# Phosphine jamming with a three-dimer site requirement

## Problem

A Si(100) terrace has 100 dimers per row, all bare at the start. Model assumptions:

- Each PH$_3$ irreversibly claims three consecutive bare dimers of one row and leaves one P atom there.
- All triples of consecutive dimers are tried at equal rates. An attempt succeeds if all three dimers are bare.
- Rows fill independently, and no triple extends past a row end.
- Dosing continues until no bare triple remains (jamming).

Each dimer contains two surface Si atoms.

1. Find the filled dimer fraction and the P coverage per dimer and per surface atom, with end effects neglected.
2. Find the mean number of P atoms per row, without and with end effects.

## Solution

**Recursion.** Let $E_N$ be the mean number of PH$_3$ on a jammed row of $N$ dimers, with $E_0=E_1=E_2=0$. For $N\ge3$ the first molecule takes each of the $N-2$ triples with equal probability. It leaves two independent segments of $i$ and $N-3-i$ dimers, so

$$(N-2)E_N=(N-2)+2\sum_{i=0}^{N-3}E_i .$$

**Generating function.** Let $G(u)=\sum_N E_Nu^N$. Multiplying by $u^N$ and summing gives

$$uG'-2G=\frac{u^3}{(1-u)^2}+\frac{2u^3}{1-u}\,G .$$

The homogeneous solution is $h=u^2e^{-2u-u^2}/(1-u)^2$. Setting $G=hy$ gives $y'=e^{2u+u^2}$. Since $G$ starts at $u^3$, $y(0)=0$, and

$$G(u)=\frac{u^2e^{-2u-u^2}}{(1-u)^2}\int_0^u e^{2v+v^2}\,dv .$$

**Row of $N$ dimers.** $E_N$ is the residue of $G(u)\,u^{-N-1}$ at $u=0$. The other pole is at $u=1$, with residue $1-(N+3)\rho$, where

$$\rho=\int_0^1 e^{-2(1-v)-(1-v^2)}\,dv .$$

The two residues add up to the contour integral $r_N=\frac{1}{2\pi i}\oint_{|u|=2}G\,u^{-N-1}\,du$. Hence

$$E_N=(N+3)\rho-1+r_N .$$

On $|u|=2$, $|u^2|=4$, $|e^{-2u-u^2}|\le e^8$, $|1-u|\ge1$ and the integral in $G$ is at most $2e^8$ in modulus. Therefore $|r_N|\le 8e^{16}/2^N$.

**Long-row limit.** Dividing by $N$ and letting $N\to\infty$ gives $E_N/N\to\rho$. Each molecule fills three dimers, so the filled fraction is

$$\theta=3\rho=3\int_0^1 e^{-2(1-u)-(1-u^2)}\,du .$$

**Numbers for part 1.**

| Quantity | Value |
|---|---|
| Filled fraction $\theta$ | 0.824 |
| P atoms per dimer, $\rho$ | 0.275 |
| P atoms per surface Si atom, $\rho/2$ | 0.137 |

**Numbers for part 2.** Without end effects, the mean is

$N\rho$ = (100 dimers)(0.275 P atoms per dimer) = 27.5 P atoms per row.

With end effects, $(N+3)\rho-1$ gives 27.3 P atoms per row. The omitted $|r_N|$ is at most 5.6 × 10⁻²³.

The filled fraction of the finite row is 0.818. The ends lower it by 0.64% relative to the long-row value, which is less than 1%.

Omitting $r_N$ from $E_N$ is tested here on short rows, with the filled fraction $3E_N/N$ from the recursion plotted against $N$ beside $3[(N+3)\rho-1]/N$. The recursion values scatter about the curve for the shortest rows and soon merge with it. The curve itself climbs slowly towards $\theta$ and is still visibly below it at the right edge, so the end effect outlasts $r_N$.

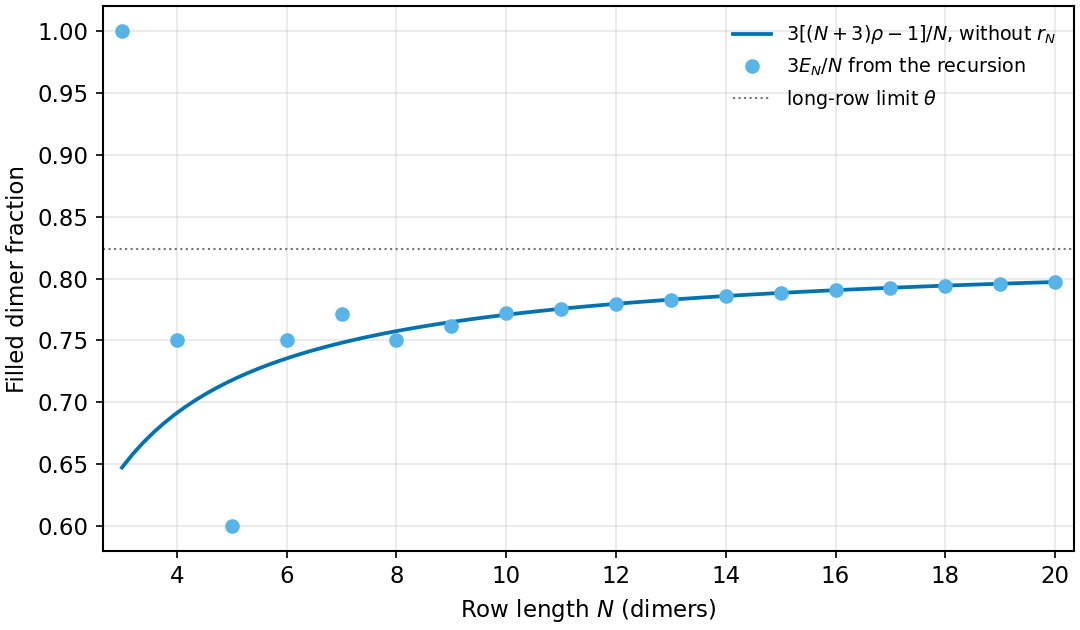

